# Appendix A. Limits and scaling of the vapour pressure of a crystal

## A.1 Premises and the vapour pressure equation

A pure crystal is in equilibrium with its vapour, an ideal classical gas of molecules of mass $m$ with a single electronic level of degeneracy $g$. The molecule is a linear rigid rotor with moment of inertia $A$, rotational temperature $\theta_r=\hbar^2/(2Ak)$ and symmetry number $\sigma$. Its vibrations are harmonic, with temperatures $\theta_j=\hbar\omega_j/k$. The nuclei are spinless, and for $\sigma=2$ the allowed rotational levels are the even ones.

A crystal of $N$ molecules has $w_0^N$ ground states, a molar heat capacity $C_{p,s}$ and no phase transition below the temperature considered. The pressure dependence of its chemical potential is dropped until Section A.7. Energies are counted from the ground level of a free molecule at rest. The molar enthalpy of the crystal at $T=0$ is then $-L_0$, where $L_0$ is the heat of sublimation at absolute zero, and we write $\Theta=L_0/R$.

The crystal has the enthalpy $-L_0+\int_0^T C_{p,s}\,dT_2$ and the entropy $R\ln w_0+\int_0^T C_{p,s}\,dT_2/T_2$. Its chemical potential per molecule is therefore given by $\mu_s/kT=-\Theta/T-\ln w_0-I$, with

$$I(T)=\frac1R\int_0^T C_{p,s}\left(\frac1{T_2}-\frac1T\right)dT_2=\int_0^T\frac{dT_1}{RT_1^2}\int_0^{T_1}C_{p,s}\,dT_2. \tag{A1}$$

The two forms differ by an exchange of the order of integration. For the gas, $\mu_g/kT=\ln[p\lambda^3/(kT\,g\,q_rq_v)]$, where $\lambda=h/\sqrt{2\pi mkT}$ and $q_r$, $q_v$ are the rotational and vibrational partition functions. We define $r$ by $q_r=rT/(\sigma\theta_r)$ and choose reference units $p^\circ$ and $T^\circ$. The condition $\mu_g=\mu_s$ gives

$$\ln\frac{p}{p^\circ}=-\frac{\Theta}{T}+\frac72\ln\frac{T}{T^\circ}+\ln r+\ln q_v-I(T)+i, \tag{A2}$$

with the chemical constant

$$i=i_1-\ln\frac{\sigma\theta_r}{T^\circ},\qquad i_1=\ln\frac{(2\pi m)^{3/2}(kT^\circ)^{5/2}\,g}{h^3\,w_0\,p^\circ}. \tag{A3}$$

For a monatomic vapour $q_r=q_v=1$. The terms $\ln r$ and $\ln q_v$ are then absent, $7/2$ becomes $5/2$, and the constant is $i_1$.

## A.2 Dimensional analysis

The mass $m$, the action $h$ and the energy $kT$ are dimensionally independent. They form no dimensionless group and, up to a numerical factor, one pressure: $kT/\lambda^3\propto m^{3/2}(kT)^{5/2}/h^3$. If the lattice spectrum is specified by two temperatures $\theta_D$ and $\theta_E$, the vapour pressure must have the form

$$p=\frac{kT}{\lambda^3}\,\Phi\!\left(\frac{\Theta}{T},\frac{\theta_r}{T},\frac{\theta_j}{T},\frac{\theta_D}{T},\frac{\theta_E}{T};\,\frac{g}{w_0},\sigma\right).$$

Dimensions thus fix the powers of $m$, $k$ and $h$ in $i_1$, and Eq. (A2) supplies $\Phi=g\,q_rq_v\,e^{-\Theta/T-I}/w_0$. Three scaling rules follow.

1. Multiplying $T$ and all characteristic temperatures by one factor, at fixed $m$, multiplies $p$ by that factor to the power $5/2$.
2. Multiplying all nuclear masses by $\kappa$, at fixed geometry, raises $i_1$ by $\frac32\ln\kappa$ and $i$ by $\frac52\ln\kappa$.
3. The counting factors enter $i$ as $g/(\sigma w_0)$. A twofold orientational disorder of the crystal lowers $i$ by $\ln2$, as does a twofold symmetry of the molecule.

## A.3 Rotation

Put $y=\theta_r/T$ and $F(J)=(2J+1)e^{-yJ(J+1)}$, so that $q_r=\sum_{n\ge0}F(\sigma n)$. For small $y$ the Euler–Maclaurin formula with step $\sigma$ gives

$$q_r=\frac1\sigma\int_0^\infty F\,dJ+\frac{F(0)}2-\frac{\sigma F'(0)}{12}+O(y)=\frac1{\sigma y}+\frac12-\frac\sigma6+O(y).$$

For both $\sigma=1$ and $\sigma=2$ this means

$$\ln r=\frac{\theta_r}{3T}+O(y^2). \tag{A4}$$

For large $y$ the first two levels give $q_r\simeq1+(2\sigma+1)e^{-\sigma(\sigma+1)y}$. Then $r\to\sigma\theta_r/T$, and Eq. (A2) returns to the exponent $5/2$ and the constant $i_1$. The asymptotes $q_r=1$ and $q_r=T/(\sigma\theta_r)$ cross at $T=\sigma\theta_r$.

## A.4 Harmonic modes

A mode of temperature $\theta$, with $x=\theta/T$, has the logarithmic partition function $f$ and the heat capacity $kc$, where

$$f(x)=-\ln(1-e^{-x}),\qquad c(x)=\frac{(x/2)^2}{\sinh^2(x/2)}.$$

Differentiation shows that $\frac{d}{dT}\left(T^2\frac{df}{dT}\right)=c$, and both $f$ and $T^2\,df/dT$ vanish at $T=0$. By Eq. (A1), each mode per molecule of the crystal contributes $f$ to $I$, just as each vibration of the free molecule contributes $f$ to $\ln q_v$. For large $x$, $f=e^{-x}+O(e^{-2x})$. For small $x$,

$$f=-\ln x+\frac x2-\frac{x^2}{24}+\frac{x^4}{2880}+O(x^6). \tag{A5}$$

The power series converges for $x<2\pi$, the distance to the nearest nonzero complex root of $1-e^{-x}$. We place the crossover of a mode where its heat capacity is half the classical value, which gives $x=$ 2.98.

The crystal is now taken to be harmonic, so that its heat capacities at constant pressure and constant volume coincide. Each molecule has three translational modes with a Debye spectrum of cutoff $\theta_D=\hbar\omega_D/k$, two librations at $\theta_E=\hbar\omega_E/k$, and internal vibrations at the gas frequencies. Then $I=\ln q_v+I_{\rm lat}$, with

$$I_{\rm lat}=9\int_0^1\xi^2f(\xi\theta_D/T)\,d\xi+2f(\theta_E/T). \tag{A6}$$

The lattice heat capacity $C_{\rm lat}/R$ is the same expression with $c$ in place of $f$. Its Debye part reaches half its classical value at $\theta_D/T=$ 4.02.

The internal vibrations cancel from Eq. (A2) at every temperature. If one of them is shifted in the crystal by a small $\delta\theta_j$ at fixed $L_0$, the derivative $f'(x)=-1/(e^x-1)$ leaves the remainder

$$\delta\ln p=\frac{\delta\theta_j/T}{e^{\theta_j/T}-1}.$$

This is exponentially small for $T\ll\theta_j$ and tends to $\delta\theta_j/\theta_j$ for $T\gg\theta_j$.

## A.5 Cold and warm lattice

**Cold lattice.** For large $x=\theta_D/T$ the Debye integral can be extended to infinity. With $\int_0^\infty t^2f(t)\,dt=2\zeta(4)=\pi^4/45$ it becomes $\pi^4/(5x^3)$, and the removed tail contributes $-9e^{-x}/x$ at leading order. For $\theta_r\ll T\ll\theta_D,\theta_E$, the leading term of each kind of motion gives

$$\ln\frac p{p^\circ}\simeq-\frac\Theta T+\frac72\ln\frac T{T^\circ}+i+\frac{\theta_r}{3T}-\frac{\pi^4}{5}\left(\frac T{\theta_D}\right)^3-2e^{-\theta_E/T}. \tag{A7}$$

In this range $e^{i}$ is the coefficient of the law $p\propto T^{7/2}e^{-\Theta/T}$, and lattice excitation lowers the pressure.

**Warm lattice.** Integrating Eq. (A5) term by term turns the Debye part of Eq. (A6) into

$$-3\ln x+1+\frac{9x}8-\frac{3x^2}{40}+\frac{x^4}{2240}+O(x^6).$$

The terms linear in $1/T$, including those of the librations, combine with $\Theta$ to give

$$\Theta_{\rm cl}=\Theta+\tfrac98\theta_D+\theta_E.$$

The added terms are the zero-point energy of the lattice divided by $k$. Since the internal zero-point energies are equal in the two phases, $k\Theta_{\rm cl}$ is the depth of the static binding potential per molecule. Collecting the logarithms and using Eq. (A3), we obtain the classical pressure

$$p_{\rm cl}=\frac{2gA\,\omega_D^3\,\omega_E^2}{\sigma w_0}\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-1-\Theta_{\rm cl}/T} \tag{A8}$$

and its corrections

$$\ln\frac p{p_{\rm cl}}=\frac{\theta_r}{3T}+\frac b{T^2}-\frac d{T^4}+\dots, \tag{A9}$$

$$b=\frac{3\theta_D^2}{40}+\frac{\theta_E^2}{12},\qquad d=\frac{\theta_D^4}{2240}+\frac{\theta_E^4}{1440}.$$

The omitted terms are of second order in $\theta_r/T$ and of sixth order in $\theta_D/T$ and $\theta_E/T$. The leading lattice correction reaches unity at $T=\sqrt b$.

Each classical lattice mode removes one power of $T$ from the prefactor. If $\theta_r\ll\theta_D,\theta_E$, its exponent therefore passes on warming from $5/2$ through $7/2$ to $-3/2$. For a monatomic crystal, which has no librations, it passes from $5/2$ to $-1/2$.

Planck's constant has cancelled from Eq. (A8), and so does the mass scale. If all masses are multiplied by $\kappa$ at fixed potential energy, $m$ and $A$ scale as $\kappa$, the frequencies scale as $\kappa^{-1/2}$, and $\Theta_{\rm cl}$ is unchanged. Hence $p_{\rm cl}\propto\kappa^{3/2}\,\kappa\,\kappa^{-5/2}=\kappa^0$. Both $b$ and $\theta_r$ scale as $1/\kappa$, so to order $\hbar^2$

$$\frac{\partial\ln p}{\partial\ln\kappa}=-\frac b{T^2}-\frac{\theta_r}{3T}. \tag{A10}$$

In the warm regime the heavier crystal has the lower vapour pressure, although its chemical constant is larger.

## A.6 Heat of sublimation and curvature

The heat of sublimation is $L=RT^2\,d\ln p/dT$. For $T\gg\theta_r$, Eqs. (A2) and (A4) give

$$\frac LR=\Theta+\frac72T-\frac{\theta_r}3-\frac1R\int_0^TC_{\rm lat}\,dT_2. \tag{A11}$$

In the cold regime the last term is $-3\pi^4T^4/(5\theta_D^3)$ at leading order, and $L$ rises with $T$. In the warm regime Eqs. (A8) and (A9) give

$$\frac LR\simeq\Theta_{\rm cl}-\frac32T-\frac{2b}T-\frac{\theta_r}3,$$

and $L$ falls. Because $C_{\rm lat}$ increases monotonically from $0$ to $5R$, Eq. (A11) has a single maximum, at the temperature where $C_{\rm lat}=7R/2$. The exponential in Eq. (A8) dominates the slope of $p_{\rm cl}$ for $T\ll2\Theta_{\rm cl}/3$.

As a function of $1/T$, $\ln p$ has the slope $-L/R$ and the second derivative $(T^2/R)\,dL/dT$. Consider a warm interval from $T_-$ to $T_+$, whose midpoint in $1/T$ is $T_m=2T_-T_+/(T_-+T_+)$. To second order in the width, the curve at $T_m$ lies above its chord by

$$\Delta=\frac18\left(\frac32-\frac{2b}{T_m^2}\right)T_m^2\left(\frac1{T_-}-\frac1{T_+}\right)^2. \tag{A12}$$

## A.7 Corrections for a dense vapour

**Quantum statistics.** Equilibrium fixes the fugacity of the gas at $z=e^{\mu_s/kT}=e^{-\Theta/T-I}/w_0$. Since $I\ge0$ and $w_0\ge1$, it obeys $z\le e^{-\Theta/T}$. With $q=g\,q_rq_v$, an ideal Bose (upper sign) or Fermi gas has

$$p=\frac{kT}{\lambda^3}\left[z\,q(T)\pm\frac{z^2}{2^{5/2}}\,q(T/2)+\dots\right].$$

As $q$ increases with $T$, the leading relative correction is at most $z/2^{5/2}$ in size. The condition $T\ll\Theta$ is therefore sufficient for classical statistics.

**Interactions and crystal volume.** A molar second virial coefficient $B$ adds $Bp$ to the molar chemical potential of the gas, and a constant molar volume $V_s$ adds $V_sp$ to that of the crystal. The corrected pressure $p'$ satisfies $\ln(p'/p)=(V_s-B)p'/RT$, with $p$ from Eq. (A2). Iteration gives

$$\ln\frac{p'}p=u+O(u^2),\qquad u=\frac{(V_s-B)\,p}{RT}. \tag{A13}$$

Equation (A2) thus requires $|u|\ll1$. For constant $B$, $u$ scales as $p/T$.

## A.8 Numbers for a model of solid CO₂

The model is a linear process gas with the mass of CO₂, 44 amu, frozen out in a cold trap between $T_-=$ 150 K and $T_+=$ 195 K. All its other parameters are assumed, and the results are those of the model:

- molecule: $g=$ 1, $\sigma=$ 2, $\theta_r=$ 0.6 K, two bending modes at 1000 K, and stretching modes at 2000 K and 3400 K;
- crystal: $L_0=$ 26 kJ/mol, $w_0=$ 1, $\theta_D=$ 120 K, $\theta_E=$ 140 K and $V_s=$ 30 cm³/mol;
- vapour: a constant $B=$ −200 cm³/mol.

With $p^\circ=$ 100000 Pa and $T^\circ=$ 1 K, the constants are $i_1=$ 2.025 and $i=$ 1.842. The binding scales are $\Theta=$ 3127 K and $\Theta_{\rm cl}=$ 3402 K. The crossovers are as follows.

| Crossover | Criterion | $T$ (K) |
|---|---|---|
| Rotation | $T=\sigma\theta_r$ | 1.2 |
| Debye modes | half the classical heat capacity | 29.8 |
| Librations | half the classical heat capacity | 46.9 |
| Lattice quantum correction | $T=\sqrt b$ | 52.1 |
| Maximum of $L$ | $C_{\rm lat}=7R/2$ | 52.9 |
| Bending modes | half the classical heat capacity | 335 |
| Exponential against prefactor | $T=2\Theta_{\rm cl}/3$ | 2268 |

The interval lies above the first five crossovers and below the last two, so Eq. (A8) is its leading form. In the next table $p$ follows from Eq. (A2), with the rotational sum and the integral (A6) evaluated numerically, and $L$ follows from Eq. (A11).

| Quantity | 150 K | $T_m=$ 169.6 K | 195 K |
|---|---|---|---|
| $\Theta/T$ | 20.847 | 18.442 | 16.036 |
| $I_{\rm lat}$ | 3.521 | 3.948 | 4.458 |
| $\ln q_v$ | 0.0025 | 0.0055 | 0.0119 |
| $\ln r$ | 0.00133 | 0.00118 | 0.00103 |
| $p$ (Pa) | 682 | 7580 | 8.22 × 10⁴ |
| $p_{\rm cl}$ (Pa) | 605 | 6890 | 7.65 × 10⁴ |
| $\ln(p/p_{\rm cl})$ | 0.1212 | 0.0951 | 0.0721 |
| $\theta_r/3T+b/T^2$ | 0.1219 | 0.0955 | 0.0724 |
| $d/T^4$ | 0.0007 | 0.0004 | 0.0002 |
| $L$ (kJ/mol) | 26.12 | 25.91 | 25.62 |
| $u$ | 1.3 × 10⁻⁴ | 0.0012 | 0.012 |
| $z$ | 2.6 × 10⁻¹¹ | 1.9 × 10⁻¹⁰ | 1.2 × 10⁻⁹ |

Omitting $I_{\rm lat}$ would raise $p$ by a factor of 33.8 at the cold end and 86.3 at the warm end. Keeping $\ln q_v$ while leaving the internal modes out of $C_{p,s}$ would raise it by 1.2 per cent at the warm end.

The classical pressure lies below $p$ by 11.4 per cent at $T_-$ and by 7.0 per cent at $T_+$. At all three temperatures $b/T^2$ exceeds both $\ln r$ and $u$. By Eqs. (A8), (A9) and (A13), $u$ overtakes the rotational correction $\theta_r/3T$ at 169 K. The mass exponent (A10) at $T_m$ is −0.096.

Where does the cold law $p\propto T^{7/2}e^{-\Theta/T}$ give way to the warm expansion? The figure compares both with $\ln(p/p_{\rm cl})$ from Eqs. (A2), (A4) and (A6), for $\theta_D=$ 120 K, $\theta_E=$ 140 K and $\theta_r=$ 0.6 K. The cold law holds only well below $\sqrt b=$ 52.1 K, while above this temperature the full curve approaches $\theta_r/3T+b/T^2$ and is indistinguishable from it between $T_-$ and $T_+$.

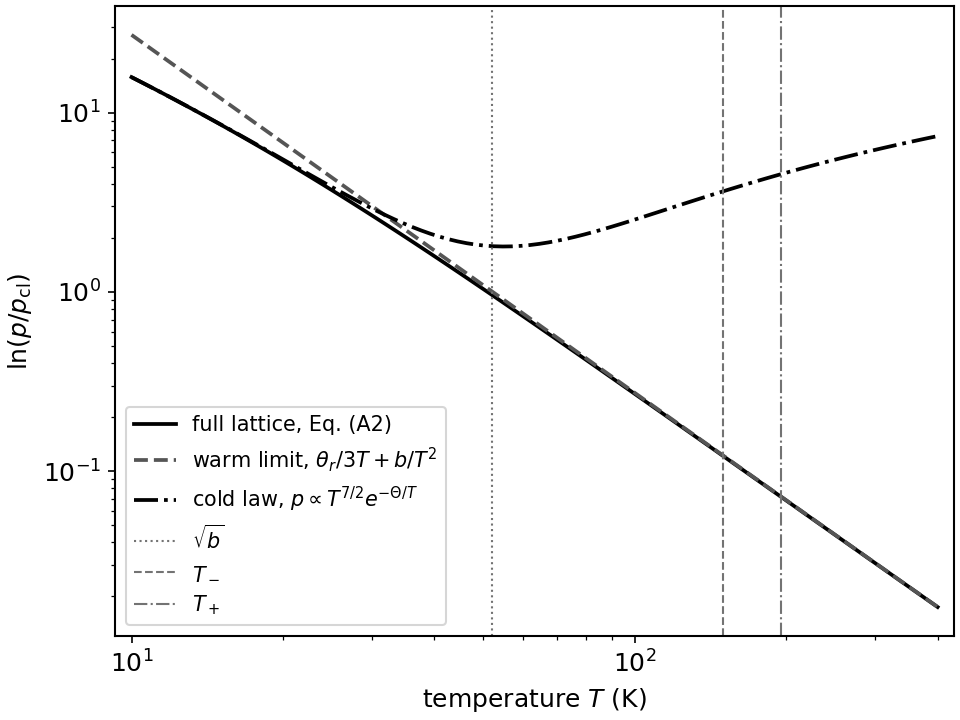

The pressure rises by a factor of 120 across the interval, while $\ln p$ at $T_m$ departs from its chord by 0.0113; Eq. (A12) gives 0.0112. Changing $w_0$ from 1 to 2 halves $p$ throughout. At $T_m$ the same change results from raising $L_0$ by $RT_m\ln2=$ 0.98 kJ/mol. At the ends of the interval the two changes of $\ln p$ differ in magnitude by $\ln2\,(T_+-T_-)/(T_++T_-)=$ 0.090, which is the resolution in $\ln p$ needed to distinguish this residual entropy from that shift of the binding energy.